What moves the reverse-read current of a cell with a short charge packet?

QUESTION

I am modelling an n-channel polysilicon charge-trap cell. The channel is L = 300 nm long, and electrons are stored over w = 40 nm at one end. I read it in reverse, so the terminal beside the packet is the source. The rest of the model uses assumed values: mobility μ = 10 cm²/(V s), a gate insulator with relative permittivity 4 and thickness 10 nm, and channel width W = 100 nm. The packet raises the local threshold by an assumed D = 1.5 V, and the gate stands an assumed u = 2.0 V above the unshifted threshold. The drain is at V_D = 1.6 V.

For the saturation current I have the formula

I = μ C W (u − D)² / (2w),

where C is the insulator capacitance per area. Neither L nor V_D appears in it. If I change one thing at a time, which way does the current go, and by how much? I would like to try:

1. a lower mobility, first everywhere and then outside the packet alone
2. a longer channel
3. a higher or lower drain bias
4. a longer or shorter packet in the same channel
5. a larger or smaller D at the same gate voltage
6. a higher or lower gate voltage

ANSWER

Your formula is the ceiling that the packet puts on the current. While the rest of the channel can carry that much, L, V_D and the mobility outside the packet have no effect. A change that lifts the ceiling can hand part of the control to the rest of the channel, and then the current rises by less than the formula says. So each prediction takes two steps: find the new ceiling, then check whether the rest of the channel can carry it.

The model and its two limits

Measure voltages from the source, and let x run from source to drain. I take constant mobility, drift current alone, no conduction below threshold, and a threshold that steps down by D at x = w. A pinched-off point has no length and can hold a voltage step. With o(x) for the local overdrive, the gradual-channel equation is

I = μ C W [o(x) − V] dV/dx,

with o = u − D in the packet and o = u beyond it. Four abbreviations help:

K = μ C W
a = u − D, the overdrive in the packet
R = L − w, the length of the rest
s = u − V_D, or s = 0 if V_D exceeds u

Let V₁ be the channel voltage at the end of the packet. Integration over the packet gives

I = K [a² − (a − V₁)²] / (2w), with V₁ ≤ a.

This rises with V₁ and reaches its largest value at V₁ = a:

I_p = K a² / (2w).

That is your formula. Integration over the rest, starting from a voltage V₂ just past the packet, gives

I = K [(u − V₂)² − s²] / (2R).

This falls as V₂ rises. At V₂ = a the overdrive left in the rest is u − a = D, so the rest can then carry K (D² − s²)/(2R). The ratio of this to the packet ceiling is

M = w (D² − s²) / (R a²).

If M ≥ 1, the packet limits the current and I = I_p. The packet end is pinched off, and a voltage step J = V₂ − a sits there. Setting the current in the rest equal to I_p gives

J = D − √(s² + a² R/w),

which is zero or positive when M ≥ 1. With the drain at or above u we have s = 0, and the condition becomes D²/(L − w) ≥ (u − D)²/w.

If M < 1, there is no step and V₂ = V₁ < a. Both parts share control. Write q = a − V₁, so that u − V₁ = D + q. Equating the two currents gives

R (a² − q²) = w [(D + q)² − s²],

a quadratic whose positive root is

q = { −wD + √( w²D² + (w + R)[R a² − w(D² − s²)] ) } / (w + R).

The current is then I = I_p (1 − q²/a²).

There is also a bracket that needs no quadratic. For 0 < M < 1 the two currents meet at V₁ < a. There the rest carries more than it would at V₁ = a, and the packet carries less than its ceiling. Hence

M I_p < I < I_p.

The starting point

Here a = 0.50 V and M = 1.29. Since M is above 1, your formula applies and gives I₀ = 1.11 μA. The step at the packet end is J = 0.164 V. This step is the reserve: it can shrink while the current stays put.

1. Lower mobility

By reasoning. If μ falls everywhere, both parts lose the same fraction of their current. M does not contain μ, so the packet stays in control and the current falls in proportion. If μ falls outside the packet alone, the ceiling is untouched. The rest needs more voltage for the same current, and the step J can supply it.

By calculation. Take the mobility to 0.85 of its value. Everywhere, this lowers the current by 15 %, to 0.941 μA. Outside the packet alone, it acts as if R were divided by 0.85. M drops to 1.09, which is still above 1, so the current does not change. The step shrinks from 0.164 V to 0.0606 V. The reserve is used up when the outside mobility reaches 1/M = 0.778 of its starting value.

2. Longer channel

By reasoning. The added length lies beyond the packet, where it again takes voltage from the step. The current should stay the same until M reaches 1. An unprogrammed channel behaves differently: its current is K(u² − s²)/(2L), which falls as 1/L.

By calculation. Lengthen the channel from 300 nm to 340 nm with w fixed. M becomes 1.11, so the change in current is zero. The same lengthening costs the unprogrammed cell 11.8 % of its current. The programmed cell joins in once L exceeds w + M R, with M and R taken at the starting point. That length is 374 nm.

3. Drain bias

By reasoning. A higher V_D makes s smaller and M larger, so the packet stays in control and the step J grows. A lower V_D uses up the step first. The current falls once V_D drops below the value at which J = 0:

V_D,min = u − √(D² − a² R/w).

By calculation. This limit is 1.21 V. Raising the drain from 1.6 V to 1.9 V therefore changes nothing. Lowering it to 1.0 V crosses the limit and gives M = 0.769. The ceiling has not moved, so the bracket already says that the current lies between 0.769 I₀ and I₀. The quadratic gives q = 0.100 V and I = 0.960 I₀, a fall of 4.0 %.

The fall is much smaller than 1 − M suggests, because q enters the packet current as a square. Near V₁ = a the packet current is flat in V₁, so a small retreat from pinch-off costs little current.

4. Packet length

By reasoning. A longer packet means a longer bottleneck, so the ceiling falls as 1/w. With L fixed, the rest also gets shorter, and M rises. The formula therefore stays valid, and the current falls as 1/w. A shorter packet raises the ceiling, but the rest gets longer and has to carry more. The current should rise by less than the formula says if M drops below 1.

By calculation. Going from 40 nm to 50 nm gives M = 1.67 and I = 0.800 I₀, a fall of 20 %.

Going from 40 nm to 20 nm doubles the ceiling, but M drops to 0.597. The bracket puts the current between 1.19 I₀ and 2 I₀, so it does rise. The quadratic, with w = 20 nm and R = 280 nm, gives q = 0.222 V and

I = 2 I₀ (1 − q²/a²) = 1.60 I₀.

The rise is 60 %, where the formula alone would promise 100 %.

5. Threshold rise D at fixed gate voltage

By reasoning. A change in D moves the packet overdrive a = u − D by the same amount in the opposite direction, and a enters squared. Since a is smaller than D here, a given shift is a larger fraction of a than of D. More stored charge lowers the ceiling. It also raises D² − s² and lowers a², so M grows and the formula holds. Charge loss does the reverse on both counts: the ceiling rises while M shrinks. Shared control can therefore trim the rise on charge loss, while the fall on charge gain follows the square law.

By calculation. Raise D by 0.1 V. The packet overdrive falls to 0.40 V, M rises to 2.31, and

I = I₀ (0.40/0.50)² = 0.640 I₀,

a fall of 36 %.

Lower D by 0.1 V instead. The ceiling rises to 1.44 I₀, but M is now 0.769. The bracket gives a current between 1.11 I₀ and 1.44 I₀. The quadratic gives q = 0.140 V and I = 1.36 I₀, a rise of 36 %.

The handover can be located as well. Setting M = 1 with u and s fixed gives R(u − D)² = w(D² − s²), and its root below u is

D* = { R u − √( w [R u² − (R − w)s²] ) } / (R − w) = 1.45 V.

So the square law covers a loss of up to 48 mV from the starting D. Beyond that, the rest of the channel takes a share of the control.

6. Gate voltage

By reasoning. A higher gate voltage raises u at fixed D, so a rises just as it does when D falls. The packet ceiling is then the same for equal shifts. The difference lies in the rest of the channel: the gate raises the overdrive there too, while charge loss leaves it alone. For any given V₁, the rest can carry more after the gate step. Where control is shared, the gate step must therefore give the larger current.

A lower gate voltage reduces both a and s. M grows, the packet keeps control, and the square law gives the whole answer. It is the same answer as for an equal rise in D.

By calculation. Raise the gate by 0.1 V. The ceiling is again 1.44 I₀, and s grows to 0.50 V because the drain has stayed at 1.6 V. M is 0.855, so the current lies between 1.23 I₀ and 1.44 I₀. The quadratic gives q = 0.0921 V and I = 1.41 I₀. That is a rise of 41 %, against 36 % for the equal loss in D.

Lower the gate by 0.1 V. M is 2.08, and the current is 0.640 I₀, a fall of 36 %.

A lower gate voltage and a larger D are thus indistinguishable in this saturation current, because both leave the packet in control and I_p depends on them through u − D alone. A higher gate voltage and a smaller D can be told apart here, because each takes M below 1 and the current then also depends on the overdrive outside the packet.

The plot below shows the current against the change in u − D, made either with the gate at fixed D or with the stored charge at fixed gate voltage, for L = 300 nm, w = 40 nm and V_D = 1.6 V. To the left of the starting point at zero, both curves lie on the packet ceiling. Farther to the right they drop below it and separate, with the gate curve above the charge curve.

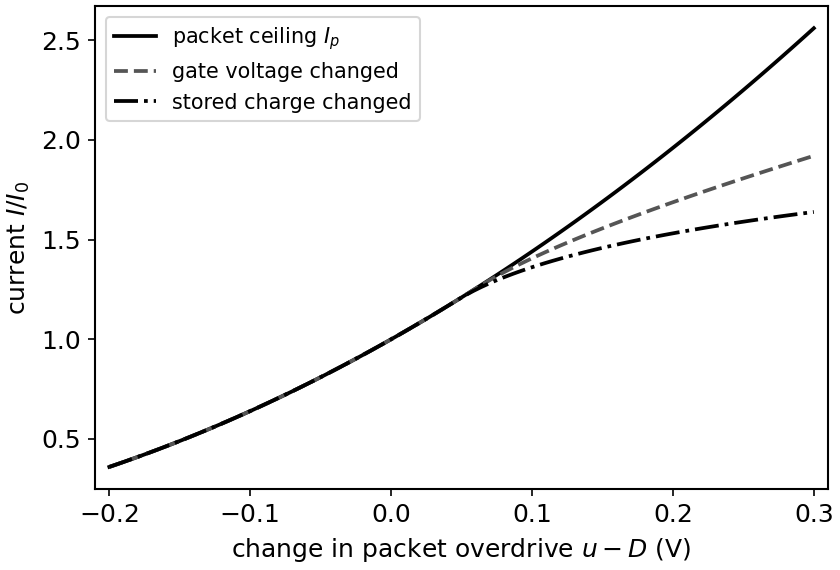

